# Undercut in a sacrificial slit: limits and scaling

**Model.** A cantilever covers a sacrificial silicon layer of uniform thickness. Its side edges are sealed by inert walls, so XeF$_2$ enters at the free end. The undercut $L$ is measured from there, with $L(0)=0$.

Premises:
- The sole reaction is $\mathrm{Si}+2\,\mathrm{XeF_2}\to\mathrm{SiF_4}+2\,\mathrm{Xe}$.
- The etchant is dilute in a carrier gas, without net flow. The diffusivity $D$, temperature and inlet density $n_0$ are constant.
- The front is plane and consumes $k n_s$ molecules per area and time, where $n_s$ is the etchant density at the front.
- Diffusion is quasi-steady, with $n_0\ll N$, where $N$ is the silicon atomic density.

**Law.** The flux is the same along the slit:

$$J=\frac{D(n_0-n_s)}{L}=kn_s\;\Rightarrow\; J=\frac{kn_0}{1+kL/D}.$$

Two molecules remove one atom, so $N\,dL/dt=J/2$. Integration gives

$$\frac{L^2}{2}+\frac{D}{k}L=\frac{Dn_0t}{2N}.$$

**Dimensional analysis.** $J$ is linear in $n_0$, so density and time enter as $n_0t/N$. The four quantities $L,D,k,n_0t/N$ contain length and time, which leaves two groups:

$$\lambda=\frac{kL}{D},\qquad \theta=\frac{k^2n_0t}{2ND},\qquad \lambda=\sqrt{1+2\theta}-1.$$

**Reaction limit, $\theta\ll1$.** Here $\lambda=\theta-\theta^2/2+O(\theta^3)$, so

$$L=\frac{kn_0t}{2N}\left[1-\frac{\theta}{2}+O(\theta^2)\right].$$

**Transport limit, $\theta\gg1$.** Here $\lambda=\sqrt{2\theta}-1+O(\theta^{-1/2})$, so

$$L=\sqrt{\frac{Dn_0t}{N}}\left[1-\frac{1}{\sqrt{2\theta}}+O(\theta^{-1})\right].$$

**Crossover.** The diffusive and reactive resistances, $L/D$ and $1/k$, are equal at $\lambda=1$, which is $\theta=3/2$. The leading asymptotes $\theta$ and $\sqrt{2\theta}$ meet at $\theta=2$.

The full law stays below both leading asymptotes and falls furthest short of the lower one where they meet, by 38%. The plot shows $\lambda$ against $\theta$ on logarithmic axes, with the vertical line at equal resistances; in these groups no other parameter remains to be fixed.

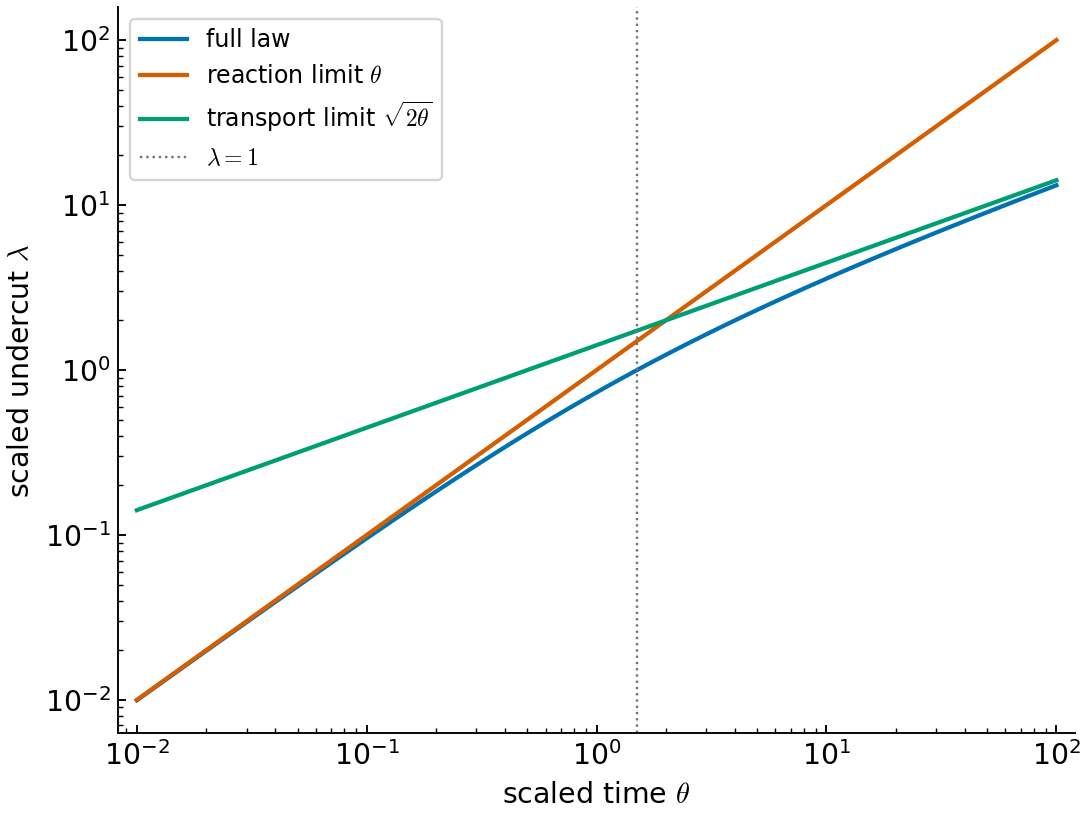

**Target length.** The time to reach $L$ is

$$t=\frac{2N}{n_0}\left(\frac{L}{k}+\frac{L^2}{2D}\right).$$

For small $L$ it is $(2NL/kn_0)(1+\lambda/2)$; for large $L$ it is $(NL^2/Dn_0)(1+2/\lambda)$.

**Short cantilever.** Given: length 20 µm, temperature 300 K, XeF$_2$ partial pressure 100 Pa. Assumed: $D=$ 1 cm²/s, $k=$ 0.5 m/s, $N=$ 5 × 10²² cm⁻³. The ideal-gas law gives $n_0=p/(k_BT)=$ 2.41 × 10¹⁶ cm⁻³.

- Crossover length $D/k$: 200 µm.
- Groups at release: $\lambda=$ 0.100, $\theta=$ 0.105.
- Initial front speed $kn_0/(2N)$: 0.121 µm/s.
- Release time: 174 s, of which the reaction term supplies 95.2%.
- At that time the leading reaction law gives 21 µm; with its first correction, 19.9 µm.

The front's fractional advance per diffusion time $L^2/D$, at its current speed, is $(n_0/2N)\,\lambda/(1+\lambda)$. This is below $n_0/(2N)=$ 2.41 × 10⁻⁷, consistent with the quasi-steady premise.

**One parameter at a time.** The others keep their model values, with $t$ at the release time unless varied. The last column marks $\lambda=1$.

| Varied | Reaction limit | $L$ there | $L$ in transport limit | Crossover | Value |
|---|---|---|---|---|---|
| $t$ | small | $\propto t$ | $\propto t^{1/2}$ | $3ND/(k^2n_0)$ | 2490 s |
| $n_0$ | small | $\propto n_0$ | $\propto n_0^{1/2}$ | $3ND/(k^2t)$ | 3.45 × 10¹⁷ cm⁻³ |
| $k$ | small | $\propto k$ | independent | $\sqrt{3ND/(n_0t)}$ | 1.89 m/s |
| $D$ | large | independent | $\propto D^{1/2}$ | $k^2n_0t/(3N)$ | 0.0700 cm²/s |
| $N$ | large | $\propto N^{-1}$ | $\propto N^{-1/2}$ | $k^2n_0t/(3D)$ | 3.50 × 10²¹ cm⁻³ |